# Vacancy-assisted maximum of dihalide desorption

## Statement

Take a model of Br–Si(100) in which the surface Si atoms are grouped in pairs, called dimers. Each atom is a site that is either bare or carries one Br atom as a monobromide, SiBr. The coverage $\theta$ is the probability that a site carries Br. A vacancy is a bare site, that is, a gap in the bromine layer. Silicon is removed through the sequence

$$\underbrace{2\,\mathrm{SiBr}}_{M}\;\underset{k_r}{\overset{k_f}{\rightleftharpoons}}\;\underbrace{\mathrm{SiBr_2+Si}}_{I}\;\xrightarrow{\;n k_e\;}\;\underbrace{\mathrm{SiBr_2}}_{D}\;\xrightarrow{\;k_d\;}\;\mathrm{SiBr_2(gas)}. \tag{1}$$

The four rate constants are positive and independent of coverage. The premises are:

1. **Conversion.** A dimer with two monobromides (state $M$) forms a dibromide and a freed Si atom (state $I$) with rate constant $k_f$. The step reverses with rate constant $k_r$.
2. **Escape.** Each dimer has $z$ neighbouring escape sites, of which $n$ are bare. The freed atom moves to each bare one with rate constant $k_e$ and does not return. It cannot move to a brominated site.
3. **Desorption.** The dibromide left behind (state $D$) desorbs with rate constant $k_d$. No other channel removes Br or Si.
4. **Random mixing.** Different sites are occupied independently, each with probability $\theta$.

**Three-site result.** Let one dimer and one escape site be filled at random and then held at constant temperature for a time $t$, with no Br arriving or hopping between sites. The mean number of SiBr₂ molecules emitted is

$$Y(\theta,t)=\theta^2(1-\theta)\,F(t), \tag{2}$$

where $F(t)$, given by Eq. (7), does not depend on $\theta$. For all values of the rate constants and every $t>0$, the yield $Y$ and the rate $\partial Y/\partial t$ are largest at the initial coverage $\theta=2/3$.

**General result.** Let an extended layer be kept randomly mixed by Br hopping, under the conditions stated in its proof below, and write $\varepsilon=k_e/k_r$. In the limit of fast reversal, $z\varepsilon\to0$, the desorption rate $R$ per dimer reduces to

$$R_0=z\,k\,\theta^2(1-\theta),\qquad k=\frac{k_fk_e}{k_r}, \tag{3}$$

with the maximum $4zk/27$ at $\theta=2/3$. At finite $\varepsilon$,

$$\frac{R_0}{1+z\varepsilon}\le R\le R_0, \tag{4}$$

and the maximum stays at $2/3$ for $z=1$ and lies above $2/3$ for $z\ge2$.

## Proof for three sites

### Configurations

An emission needs two brominated sites and a bare one at the same time, so three sites are the fewest that can carry sequence (1). Label a configuration by $s_1s_2s_3$, with $s_i=1$ for a brominated site and $s_i=0$ for a bare one. Sites 1 and 2 form the dimer, and site 3 is the escape site. The eight configurations fall into three classes.

| Configuration | Probability | Evolution |
|---|---|---|
| 110 | $\theta^2(1-\theta)$ | passes through $M$, $I$ and $D$ and emits |
| 111 | $\theta^3$ | alternates between $M$ and $I$, with escape blocked |
| the other six | $1-\theta^2$ | has no monobromide pair and cannot convert |

Let $F(t)$ be the probability that a cell starting in 110 has emitted by the time $t$. The coverage fixes the probability of that start and does not enter the later kinetics. The other two classes emit nothing, which proves Eq. (2).

The coverage factor has the derivative

$$\frac{d}{d\theta}\left[\theta^2(1-\theta)\right]=\theta\,(2-3\theta).$$

It therefore rises from zero at $\theta=0$ to $4/27$ at $\theta=2/3$ and falls to zero at $\theta=1$. It takes half its peak value at $\theta=1/3$ and at $\theta=(1+\sqrt3)/3$, so the full width at half maximum is $1/\sqrt3$.

### Time dependence

For a cell starting in 110, the probabilities of the three surface states obey

$$\begin{aligned}\dot P_M&=-k_fP_M+k_rP_I,\\ \dot P_I&=k_fP_M-(k_r+k_e)P_I,\\ \dot P_D&=k_eP_I-k_dP_D,\end{aligned} \tag{5}$$

with $P_M(0)=1$, $P_I(0)=P_D(0)=0$ and $\dot F=k_dP_D$. Put $K=k_f+k_r+k_e$. A Laplace transform with variable $s$ turns the first two equations into $\tilde P_I=k_f/(s^2+Ks+k_fk_e)$ and the third into $\tilde P_D=k_e\tilde P_I/(s+k_d)$. The poles lie at $s=-\lambda_i$, with

$$\lambda_{1,2}=\tfrac12\left(K\mp\sqrt{K^2-4k_fk_e}\right),\qquad\lambda_3=k_d. \tag{6}$$

Since $K^2-4k_fk_e>(k_f-k_e)^2$, the first two decay constants are real and distinct. They are positive, with sum $K$ and product $k_fk_e$. The transform of $\dot F$ is thus $\prod_i\lambda_i/(s+\lambda_i)$, and partial fractions give

$$F(t)=1-\sum_{i=1}^{3}a_i\,e^{-\lambda_it},\qquad a_i=\prod_{j\ne i}\frac{\lambda_j}{\lambda_j-\lambda_i}. \tag{7}$$

If $k_d$ coincides with $\lambda_1$ or $\lambda_2$, Eq. (7) is read as a limit.

The product form of the transform shows that $\dot F$ is a convolution of three decaying exponentials. Hence $\dot F$ and $F$ are positive for $t>0$, and both the rate and the yield peak where the coverage factor does. This completes the three-site proof. The mean waiting time for emission is the sum of the three decay times,

$$\tau=\sum_i\frac1{\lambda_i}=\frac{k_f+k_r+k_e}{k_fk_e}+\frac1{k_d}. \tag{8}$$

## Numbers for three sites

Let each rate constant have the form $\nu\exp(-E/k_BT)$, with $T$ = 800 K and an assumed common prefactor $\nu$ = 10¹³ s⁻¹. The four barriers below are also assumed, so all the numbers that follow belong to the model and are not measured properties of Br–Si(100).

| Step | Assumed barrier (eV) | Rate constant (s⁻¹) |
|---|---|---|
| conversion, $k_f$ | 1.9 | 10.7 |
| reversal, $k_r$ | 0.7 | 3.89 × 10⁸ |
| escape, $k_e$ | 1.0 | 5.02 × 10⁶ |
| desorption, $k_d$ | 1.6 | 833 |

The ratio of escape to reversal is $\varepsilon$ = 0.0129. Each visit to $I$ ends in escape with probability $\varepsilon/(1+\varepsilon)$, so the pair re-forms on average $1/\varepsilon$ = 77.6 times before the atom escapes. The composite constant of Eq. (3) is $k$ = 0.138 s⁻¹, with the activation energy $E_f+E_e-E_r$ = 2.2 eV.

Equation (6) gives $\lambda_1$ = 0.136 s⁻¹ and $\lambda_2$ = 3.94 × 10⁸ s⁻¹, and Eq. (8) gives $\tau$ = 7.33 s. After a removal step of 5 s, Eq. (7) gives $F$ = 0.494, and the yields are as follows.

| Initial coverage | $\theta^2(1-\theta)$ | Yield $Y$ per cell |
|---|---|---|
| 1/3 | 0.0741 | 0.0366 |
| 1/2 | 0.125 | 0.0618 |
| 2/3 | 0.148 | 0.0733 |
| 5/6 | 0.116 | 0.0572 |
| 1 | 0 | 0 |

## Proof for the extended layer

### Rate and bounds

Add two conditions to premises 1–4. First, Br hopping restores independent occupations between conversions but leaves the escape sites unchanged during the lifetime of $I$. Second, the states $I$ and $D$ hold a vanishing fraction of the dimers. Their steady fractions are at most $k_f/k_r$ and $R/k_d$, so this is the limit in which both ratios tend to zero. The symbol $\theta$ now denotes the instantaneous coverage, and $u=1-\theta$.

Conversions occur at the rate $k_f\theta^2$ per dimer. With $n$ bare escape sites, escape wins over reversal with probability

$$p_n=\frac{nk_e}{k_r+nk_e}=\frac{n\varepsilon}{1+n\varepsilon}.$$

Every escape is followed by one desorption, and $n$ has the binomial distribution $B_{z,n}(u)=\binom zn u^n(1-u)^{z-n}$. Therefore

$$R=k_f\,\theta^2\,G(u),\qquad G(u)=\sum_{n=0}^{z}B_{z,n}(u)\,p_n. \tag{9}$$

For $0\le n\le z$ one has $n\varepsilon/(1+z\varepsilon)\le p_n\le n\varepsilon$. Averaging with $\langle n\rangle=zu$ gives Eq. (4), and letting $z\varepsilon\to0$ gives Eq. (3). For $z=1$ the sum has a single nonzero term, and

$$R=k_fp_1\,\theta^2(1-\theta) \tag{10}$$

at every $\varepsilon$.

### Position of the maximum

For $z\ge2$, differentiating the binomial sum twice gives

$$G''(u)=z(z-1)\sum_{n=0}^{z-2}B_{z-2,n}(u)\,(p_{n+2}-2p_{n+1}+p_n),$$

where

$$p_{n+2}-2p_{n+1}+p_n=-\frac{2\varepsilon^2}{(1+n\varepsilon)\,[1+(n+1)\varepsilon]\,[1+(n+2)\varepsilon]}<0.$$

Each further vacancy thus adds less to the escape probability than the one before, and $G$ is strictly concave. Together with $G(0)=0$ this implies $G(u)>uG'(u)$ for $u>0$, so that

$$\frac{d\ln R}{d\theta}=\frac2\theta-\frac{G'(u)}{G(u)}>\frac2\theta-\frac1{1-\theta}.$$

The right-hand side is non-negative for $0<\theta\le2/3$, so the rate is still rising at $2/3$. The function $\ln R$ is strictly concave and tends to $-\infty$ at both ends of the coverage range. There is consequently a single maximum, at a coverage $\theta^*>2/3$, which completes the proof.

For small $\varepsilon$, insert $p_n=n\varepsilon-n^2\varepsilon^2+\dots$ and $\langle n^2\rangle=zu+z(z-1)u^2$ into Eq. (9):

$$R=R_0\left\{1-\varepsilon\,[1+(z-1)u]+O(\varepsilon^2)\right\}.$$

To first order, the maximum satisfies $2/\theta-1/(1-\theta)+(z-1)\varepsilon=0$. The first two terms together vanish at $2/3$ with slope $-27/2$, and hence

$$\theta^*=\frac23+\frac{2}{27}(z-1)\,\varepsilon+O(\varepsilon^2). \tag{11}$$

In the opposite limit, $\varepsilon\to\infty$, one vacancy suffices for escape and $p_n\to1$ for all $n\ge1$. Then

$$R\to k_f\,\theta^2(1-\theta^z),\qquad\theta^*\to\left(\frac{2}{z+2}\right)^{1/z}. \tag{12}$$

## Comparison of the cell with the layer

In the cell, $n$ is 0 or 1, and any function on these two values that vanishes at 0 is proportional to $n$. With several escape sites, proportionality to $n$ is supplied by fast reversal. This is why the cell shows the form $\theta^2(1-\theta)$ for all rate constants, whereas the layer with $z\ge2$ needs $z\varepsilon\to0$.

The peak of the layer moves from $2/3$ to higher coverage as escape gains on reversal, but no further than $\theta^*$ = 0.760, and the rate always vanishes at full coverage. The curves show Eq. (9) for an assumed $z$ = 4 at $\varepsilon$ = 0.1 and 1, together with the form $\theta^2(1-\theta)$ of the cell and the limit of Eq. (12). Each is divided by its own maximum.

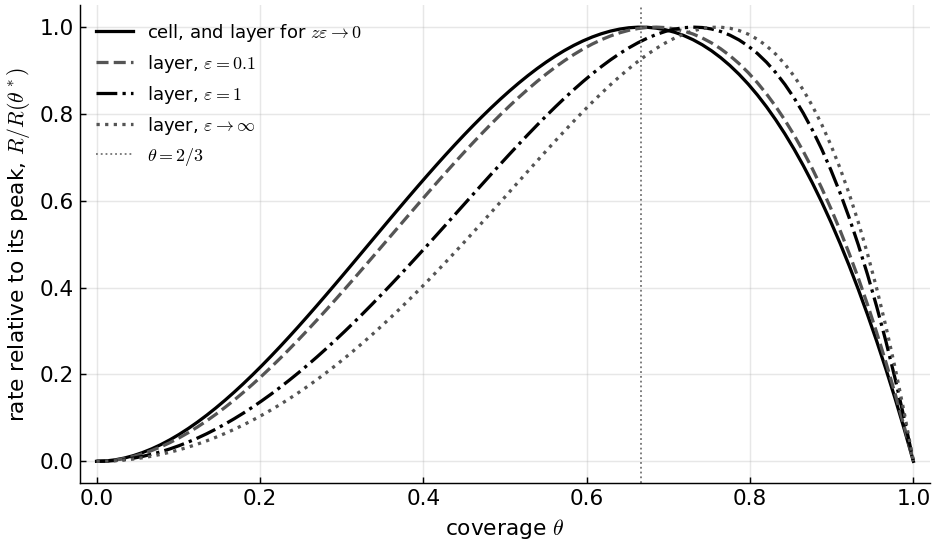

The rate constants also match. For $k_f/k_r\to0$, Eq. (6) gives $\lambda_1\to k_fp_1$. At times long compared with $1/\lambda_2$ and $1/k_d$ but short compared with $1/\lambda_1$, Eq. (7) gives $\dot F\approx\lambda_1$, and the rate of the cell becomes Eq. (10). With the assumed barriers, $\dot F$ = 0.1361 s⁻¹ at $t$ = 0.02 s, within one per cent of $k_fp_1$ = 0.1365 s⁻¹.

For a layer with an assumed $z$ = 4, maximising Eq. (9) gives the following values. The first row uses the assumed barriers, and the last row is Eq. (12).

| $\varepsilon$ | $\theta^*$ | $R(\theta^*)/k_f$ | $R(\theta^*)/R_0(2/3)$ |
|---|---|---|---|
| 0.0129 | 0.6694 | 0.00744 | 0.975 |
| 0.1 | 0.6843 | 0.0497 | 0.839 |
| 1 | 0.7311 | 0.220 | 0.371 |
| 10 | 0.7558 | 0.357 | 0.0602 |
| $\infty$ | 0.7598 | 0.385 | 0 |

For the first row, Eq. (11) predicts $\theta^*$ = 0.6695, and Eq. (4) confines $R/R_0$ between 0.951 and 1. The peak rate is 0.0799 s⁻¹ per dimer. The two ratios that the derivation takes to be small are $k_f/k_r$ = 2.8 × 10⁻⁸ and $R(\theta^*)/k_d$ = 9.6 × 10⁻⁵.

## Dependence on random mixing

To isolate the role of premise 4, let the two dimer sites of the cell have a fixed correlation coefficient $\rho$, with $0\le\rho\le1$, while the escape site stays independent. The dimer is then doubly occupied with probability $\theta^2+\rho\,\theta(1-\theta)$, and

$$Y=\theta(1-\theta)\,[(1-\rho)\theta+\rho]\,F(t).$$

The maximum satisfies $3(1-\rho)\theta^2-2(1-2\rho)\theta-\rho=0$, whose root in $0<\theta<1$ is

$$\theta^*=\frac{1+\sigma}{1+\rho+2\sigma},\qquad\sigma=\sqrt{1-\rho+\rho^2}. \tag{13}$$

The slope of $Y$ at $\theta=2/3$ is $-\rho F/3$, so any positive correlation moves the maximum to lower coverage. Equation (13) gives $2/3$ for $\rho=0$, 0.577 for $\rho=1/2$, and $1/2$ for complete pairing, $\rho=1$.

## Consequences for modification and removal

**Optimum exposure.** Let the modification step take place with reaction (1) frozen. Br atoms arrive independently at random sites and stick if the site is bare. After a mean of $x$ arrivals per site, a site is still bare with probability $e^{-x}$. The occupations are independent, and Eq. (2) gives the yield of the following removal step as

$$Y=(1-e^{-x})^2\,e^{-x}\,F(t). \tag{14}$$

The yield peaks at $x=\ln3$ = 1.10 and exceeds half its peak value between $x$ = 0.405 and $x$ = 2.42. As the coverage saturates, the yield falls as $e^{-x}$. At $x$ = 5 the coverage is 0.993, and the yield is 0.0449 of its peak value.

**Delayed maximum.** Let the mixed layer evolve in the fast-reversal limit with no Br supply. Assume that removal exposes fresh sites and that escaped atoms block none, so the number of sites is constant. A dimer holds $2\theta$ Br atoms on average and each molecule carries away two, so $\dot\theta=-zk\,\theta^2(1-\theta)$. Integration from an initial coverage $0<\theta_0<1$ gives

$$zkt=\Phi(\theta_0)-\Phi(\theta),\qquad\Phi(\theta)=\ln\frac{\theta}{1-\theta}-\frac1\theta. \tag{15}$$

For $\theta_0>2/3$, desorption first accelerates because it creates vacancies. The rate peaks when the coverage passes $2/3$, at the time

$$t^*=\frac{\Phi(\theta_0)-\ln2+3/2}{zk}.$$

With the assumed parameters and $\theta_0$ = 0.99, the peak comes at $t^*$ = 7.94 s and is 15.1 times the initial rate. The delay diverges logarithmically as $\theta_0\to1$, where no vacancy is left to start the removal.